# Does it matter where in a readout chain I apply the Born rule?

I am modelling the readout of a silicon spin qubit. The spin is converted into a charge state, the charge switches a sensor dot, and the sensor dot shifts the resonance of a tank circuit. I could apply the Born rule to the spin, or treat some of the later stages quantum mechanically and apply it further down. Why should these choices agree? And what changes if the two states of the tank circuit are not orthogonal?

---

## Answer

The choices agree if each stage has orthogonal pointer states and the measurements are those of the pointers. With nonorthogonal pointer states, a product of overlaps survives as coherence and the records acquire errors.

**Conventions.** The measured observable is nondegenerate, with orthonormal eigenstates $|a_n\rangle$. The system starts in the normalised state $\sum_n c_n|a_n\rangle$. The links $k=1,\dots,N$ start in pure ready states $|r_k\rangle$, uncorrelated with the system and with each other. Link $k$ has normalised pointer states $|d_n^{(k)}\rangle$ with overlaps

$$\gamma_{mn}^{(k)}=\langle d_m^{(k)}|d_n^{(k)}\rangle .$$

A link is *ideal* if $\gamma^{(k)}_{mn}=\delta_{mn}$. The system counts as link 0, with $|d_n^{(0)}\rangle=|a_n\rangle$. Nothing evolves between couplings.

For a projector $P$, the Born rule gives the probability $\|P|\Psi\rangle\|^2$, and the state after that outcome is $P|\Psi\rangle$, normalised. To *place the cut at link $k$* is to apply this rule to link $k$, with all other steps unitary.

### Problem 1. One ideal link

*Construct a unitary that maps $|a_n\rangle|r_1\rangle$ to $|a_n\rangle|d_n^{(1)}\rangle$. For an ideal link, compare the cut at the system with the cut at the link.*

**Solution.** Choose unitaries $V_n^{(k)}$ with $V_n^{(k)}|r_k\rangle=|d_n^{(k)}\rangle$, and set

$$U_1=\sum_n|a_n\rangle\langle a_n|\otimes V_n^{(1)} .$$

The cross terms in $U_1^\dagger U_1$ vanish because the $|a_n\rangle$ are orthogonal, and the remaining terms sum to the identity. By linearity the state after the coupling is

$$\sum_n c_n|a_n\rangle|d_n^{(1)}\rangle .$$

The projector onto $|d_n^{(1)}\rangle$ selects the $n$th term. The cut at the link therefore gives the probability $|c_n|^2$ and the state $|a_n\rangle|d_n^{(1)}\rangle$.

The cut at the system, made before the coupling, gives $|a_n\rangle$ with probability $|c_n|^2$. Then $U_1$ produces $|a_n\rangle|d_n^{(1)}\rangle$. Both the probabilities and the final states agree.

### Problem 2. Moving the cut

*Let $N$ ideal links each read the preceding one. Show that the cut can be placed at any link that has been coupled, and find the joint distribution of the records.*

**Solution.** Write $\Pi_n^{(k)}=|d_n^{(k)}\rangle\langle d_n^{(k)}|$. For an ideal link these projectors are mutually orthogonal, so

$$U_k=\sum_n\Pi_n^{(k-1)}\otimes V_n^{(k)}+\Big(1-\sum_n\Pi_n^{(k-1)}\Big)\otimes 1$$

is unitary by the argument of Problem 1. Define the branch states after $j$ couplings,

$$|B_n^{j}\rangle=|a_n\rangle|d_n^{(1)}\rangle\cdots|d_n^{(j)}\rangle|r_{j+1}\rangle\cdots|r_N\rangle .$$

Since $U_{j+1}|B_n^j\rangle=|B_n^{j+1}\rangle$, induction gives

$$|\Psi_j\rangle=\sum_n c_n|B_n^j\rangle . \tag{1}$$

For $0\le k\le j$, orthogonality gives $\Pi_n^{(k)}|B_m^j\rangle=\delta_{nm}|B_n^j\rangle$. Project at link $k$ after $j$ couplings, then let the remaining couplings act:

$$U_N\cdots U_{j+1}\,\Pi_n^{(k)}|\Psi_j\rangle=c_n|B_n^N\rangle . \tag{2}$$

The right side contains neither $k$ nor $j$. Every such position and time of the cut yields the same final state and the same probability,

$$p_n=|c_n|^2 .$$

Projectors on different links commute, so all the pointers can be read together. Applying $\Pi_{n_0}^{(0)}\cdots\Pi_{n_N}^{(N)}$ to $|\Psi_N\rangle$ gives zero unless the indices coincide:

$$P(n_0,n_1,\dots,n_N)=|c_{n_0}|^2\prod_{k=1}^N\delta_{n_0n_k} . \tag{3}$$

The records are perfectly correlated.

### Problem 3. Imperfect links

*Allow arbitrary overlaps, and couple each link directly to the system through $\sum_n|a_n\rangle\langle a_n|\otimes V_n^{(k)}$. Find the reduced density matrix of the system.*

**Solution.** These couplings are unitary whatever the overlaps, and they again produce the state (1). At the end,

$$|\Psi_N\rangle\langle\Psi_N|=\sum_{n,m}c_nc_m^*\,|a_n\rangle\langle a_m|\otimes\bigotimes_{k=1}^N|d_n^{(k)}\rangle\langle d_m^{(k)}| .$$

The trace over the links factorises, and $\mathrm{Tr}\,|d_n^{(k)}\rangle\langle d_m^{(k)}|=\gamma_{mn}^{(k)}$. Hence

$$\rho_{nm}=\langle a_n|\rho|a_m\rangle=c_nc_m^*\prod_{k=1}^N\langle d_m^{(k)}|d_n^{(k)}\rangle . \tag{4}$$

This step holds for any state of the form (1), in which each branch is a product over the links, however that state was produced.

The populations remain $|c_n|^2$, because $\gamma_{nn}^{(k)}=1$. A single ideal link removes all off-diagonal elements. If all $N$ links have $|\gamma_{mn}^{(k)}|=g<1$, then $|\rho_{nm}|=|c_nc_m|\,g^N$.

### Problem 4. Passing on an imperfect record

*A unitary acts on links $k$ and $k+1$, with $k\ge1$, and maps $|d_n^{(k)}\rangle|r_{k+1}\rangle$ to $|\tilde d_n^{(k)}\rangle|d_n^{(k+1)}\rangle$. Does it reduce the coherence of the system further?*

**Solution.** A unitary preserves inner products, so

$$\gamma_{mn}^{(k)}=\tilde\gamma_{mn}^{(k)}\,\gamma_{mn}^{(k+1)} , \tag{5}$$

where $\tilde\gamma$ is the overlap of the altered states. One factor of (4) has been split into two, and the coherence is unchanged. The overlaps in (4) must therefore be those of the states that the links hold at the end.

If link $k$ is undisturbed, (5) becomes

$$\gamma_{mn}^{(k)}\big(1-\gamma_{mn}^{(k+1)}\big)=0 .$$

Either the two pointer states of link $k$ are orthogonal, or the two states of the new link are identical and record nothing. Nonorthogonal pointer states cannot be read without being disturbed.

As an example, coherent states of an oscillator obey

$$|\langle\alpha_1|\alpha_0\rangle|=e^{-D/2},\qquad D=|\alpha_0-\alpha_1|^2 . \tag{6}$$

A beam splitter of transmissivity $\eta$ maps $|\alpha_n\rangle|0\rangle$ to $|\sqrt\eta\,\alpha_n\rangle|\sqrt{1-\eta}\,\alpha_n\rangle$. The two new overlaps have moduli $e^{-\eta D/2}$ and $e^{-(1-\eta)D/2}$, whose product is $e^{-D/2}$, as (5) requires.

### Problem 5. How much the cut can matter

*Take the state (1) with two branches, $n=0,1$, after all couplings.*

*(a) Group the system and the first $j$ links into a block. By how much can an initial projection of the system, with its outcome ignored, change the probability of a later outcome on the block?*

*(b) What does the Born rule give at an imperfect link?*

**Solution.** (a) The block states $|A_n\rangle=|a_n\rangle|d_n^{(1)}\rangle\cdots|d_n^{(j)}\rangle$ are orthonormal because the $|a_n\rangle$ are. Equation (4) therefore applies with the block as the system:

$$\rho_{\rm block}=\sum_n p_n|A_n\rangle\langle A_n|+X,$$

$$X=c_0c_1^*\,\Gamma\,|A_0\rangle\langle A_1|+\text{h.c.},\qquad \Gamma=\prod_{k>j}\gamma_{10}^{(k)} .$$

The initial projection gives the same density matrix without $X$. On the span of the two block states, $X$ has eigenvalues $\pm|c_0c_1\Gamma|$ with eigenvectors $|\pm\rangle$. For a projector $P$ on the block, the two probabilities differ by

$$\mathrm{Tr}(PX)=|c_0c_1\Gamma|\,\big(\langle+|P|+\rangle-\langle-|P|-\rangle\big).$$

Both expectation values lie between 0 and 1, so

$$|\mathrm{Tr}(PX)|\le|c_0c_1\Gamma| , \tag{7}$$

with equality for $P=|+\rangle\langle+|$.

One ideal link outside the block makes $\Gamma=0$, and then no measurement on the block reveals whether the projection took place. If the block is the whole chain, $\Gamma=1$, and an interference measurement reaches the difference $|c_0c_1|$ even with ideal links. The equivalence (2) thus concerns readings of the pointers, or measurements that leave an ideal record outside the block.

(b) Let the projector $Q$ on a link mean "reads 1". Its error probabilities are $\epsilon_0=\langle d_0|Q|d_0\rangle$ and $\epsilon_1=1-\langle d_1|Q|d_1\rangle$. The cross terms in $\langle\Psi_N|Q|\Psi_N\rangle$ contain $\langle a_0|a_1\rangle=0$, so the probability of reading 1 is

$$q_1=p_0\epsilon_0+p_1(1-\epsilon_1).$$

If both errors vanished, then $Q|d_0\rangle=0$ and $Q|d_1\rangle=|d_1\rangle$, which implies $\langle d_1|d_0\rangle=\langle d_1|Q|d_0\rangle=0$. An imperfect link therefore has a nonzero error for at least one branch. For equal errors $\epsilon$, the record disagrees with the system with probability $\epsilon$, and

$$q_1=p_1+\epsilon\,(p_0-p_1). \tag{8}$$

### Problem 6. Spin, charge, sensor dot and tank circuit

*Assume the following model of a silicon double-dot qubit.*

- *The system is the spin of two electrons, with the triplet $|a_0\rangle=|T_0\rangle$ and the singlet $|a_1\rangle=|S\rangle$.*
- *Link 1 is the charge state. The singlet moves from the occupation $(1,1)$ to $(0,2)$, while the triplet stays in $(1,1)$.*
- *Link 2 is a two-state sensor dot that switches when the charge state is $(0,2)$. Links 1 and 2 are ideal, and their couplings are complete at $t=0$.*
- *Link 3 is the tank circuit, a mode $b$ that starts in its vacuum. From $t=0$ it is driven with real amplitude $f$. In the frame rotating with the drive, sensor state $n$ gives it the Hamiltonian*

$$H_n=(-1)^n\hbar\chi\,b^\dagger b+i\hbar f\,(b^\dagger-b).$$

- *The tank loses energy at rate $\kappa$ into a line. The line is a sequence of vacuum modes, one per interval $dt$, each meeting the tank at a beam splitter with $1-\eta=\kappa\,dt$. There is no other loss, noise or relaxation.*

*The assumed parameters are $\chi/2\pi$ = 0.5 MHz, $\kappa/2\pi$ = 5 MHz and a steady photon number $n_{\rm ph}$ = 10. Find $|\Gamma|$ for the block made of spin, charge and sensor.*

**Solution.** The tank coupling leaves each sensor state unchanged. Both $H_n$ and the beam splitters map products of coherent states to products of coherent states, up to a phase that does not affect $|\Gamma|$. Each branch thus remains a product, and (4) applies.

Each beam splitter multiplies the tank amplitude by $\sqrt{1-\kappa\,dt}$. In the limit $dt\to0$,

$$\dot\alpha_n=f-\big[\kappa/2+i(-1)^n\chi\big]\alpha_n .$$

With $\lambda=\kappa/2+i\chi$, the solution starting from the vacuum is

$$\alpha_0(t)=\frac f\lambda\big(1-e^{-\lambda t}\big),\qquad \alpha_1=\alpha_0^* ,$$

and $n_{\rm ph}=f^2/|\lambda|^2$. The squared separation of the two tank states is $D_T=4(\mathrm{Im}\,\alpha_0)^2$, that is,

$$D_T(t)=D_\infty\Big[1-e^{-\kappa t/2}\Big(\cos\chi t+\frac{\kappa}{2\chi}\sin\chi t\Big)\Big]^2,\qquad D_\infty=\frac{4\chi^2n_{\rm ph}}{\kappa^2/4+\chi^2}.$$

The line mode that passes at time $t'$ leaves with amplitude $\sqrt{\kappa\,dt'}\,\alpha_n(t')$. By (6), its overlap has modulus $\exp[-\kappa D_T(t')\,dt'/2]$. Multiplying the overlaps of the tank and of all the line modes gives

$$|\Gamma(t)|=e^{-(D_T+D_L)/2},\qquad D_L(t)=\kappa\int_0^tD_T(t')\,dt' . \tag{9}$$

In this model $D_\infty$ = 1.54, so the modulus of the tank's own overlap tends to 0.463. The tank remains an imperfect link. The line keeps adding factors, and at long times $|\Gamma|$ decays exponentially with the time constant $2/(\kappa D_\infty)$ = 41.4 ns.

The coherence of the spin alone is zero once link 1 has been coupled. Applying $U_2^\dagger$ and then $U_1^\dagger$ at time $t$ returns the sensor and the charge to their ready states, and restores a spin coherence of modulus $|c_0c_1\Gamma(t)|$.

### Problem 7. Placing the cut in the silicon chain

*Let the singlet probability be $p_1$ = 0.3. Compare the cuts at the spin, the charge and the sensor with a quadrature measurement on the line. When does the error of the line record fall to 0.001?*

**Solution.** Links 1 and 2 are ideal, and the tank coupling commutes with their pointer projectors. By (2) and (3), the cuts at the spin, the charge and the sensor all give the singlet probability 0.3, with perfectly correlated records.

In the line, choose the normalised mode $b_L$ whose time profile is proportional to $\alpha_0(t')-\alpha_1(t')$ for $0<t'<t$. The two branches differ in this mode by an amplitude $\sqrt{D_L}$, which a choice of phase makes real. They coincide in every mode orthogonal to it.

The quadrature $(b_L+b_L^\dagger)/\sqrt2$ has a Gaussian distribution of variance $1/2$ in each branch, and the two means are $\sqrt{2D_L}$ apart. A threshold halfway between them gives equal errors,

$$\epsilon=\frac1{\sqrt\pi}\int_{\sqrt{D_L/2}}^\infty e^{-x^2}dx=\frac12\,\mathrm{erfc}\sqrt{D_L/2}. \tag{10}$$

Equations (7) to (10) give the following values for the model.

| $t$ (ns) | $D_T$ | $D_L$ | bound $\lvert c_0c_1\Gamma\rvert$ | error $\epsilon$ | $q_1$ at the line |
|---|---|---|---|---|---|
| 100 | 0.356 | 0.317 | 0.33 | 0.29 | 0.4146 |
| 200 | 1.08 | 2.65 | 0.071 | 0.052 | 0.3207 |
| 400 | 1.51 | 11.3 | 7.6 × 10⁻⁴ | 3.9 × 10⁻⁴ | 0.3002 |
| 600 | 1.54 | 20.9 | 6.2 × 10⁻⁶ | 2.4 × 10⁻⁶ | 0.3000 |

Since $D_L$ increases with time, $\epsilon$ decreases. It reaches 0.001 at $t$ = 363 ns, where $D_L$ = 9.55. At that time, moving the cut from the spin to the line shifts the singlet probability by 4.0 × 10⁻⁴. By (7), an initial projection of the spin changes the probability of any outcome on spin, charge and sensor by at most 0.0018.

As $t\to\infty$, $D_L$ grows without bound, so $\epsilon\to0$ and $\Gamma\to0$. In this limit the line is an ideal link, and the cuts at the spin, the charge, the sensor dot and the line all give $p_n=|c_n|^2$.

The readout time $t$ sets how closely this limit is approached, as the figure shows for the error $\epsilon$ and the bound $|c_0c_1\Gamma|$ with $\chi/2\pi$ = 0.5 MHz, $\kappa/2\pi$ = 5 MHz, $n_{\rm ph}$ = 10 and $p_1$ = 0.3. Once the tank has rung up, both fall nearly exponentially, and $\epsilon$ crosses 0.001 at 363 ns. With the tank's overlap alone the bound would level off at 0.21, so the continued fall is due to the line.

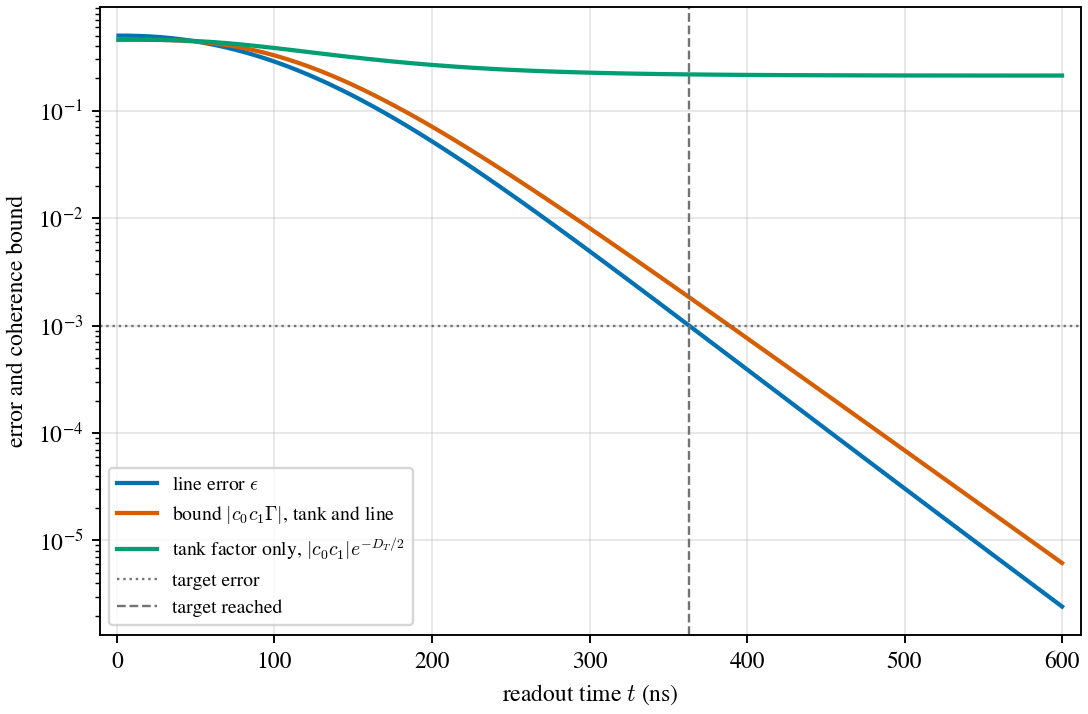

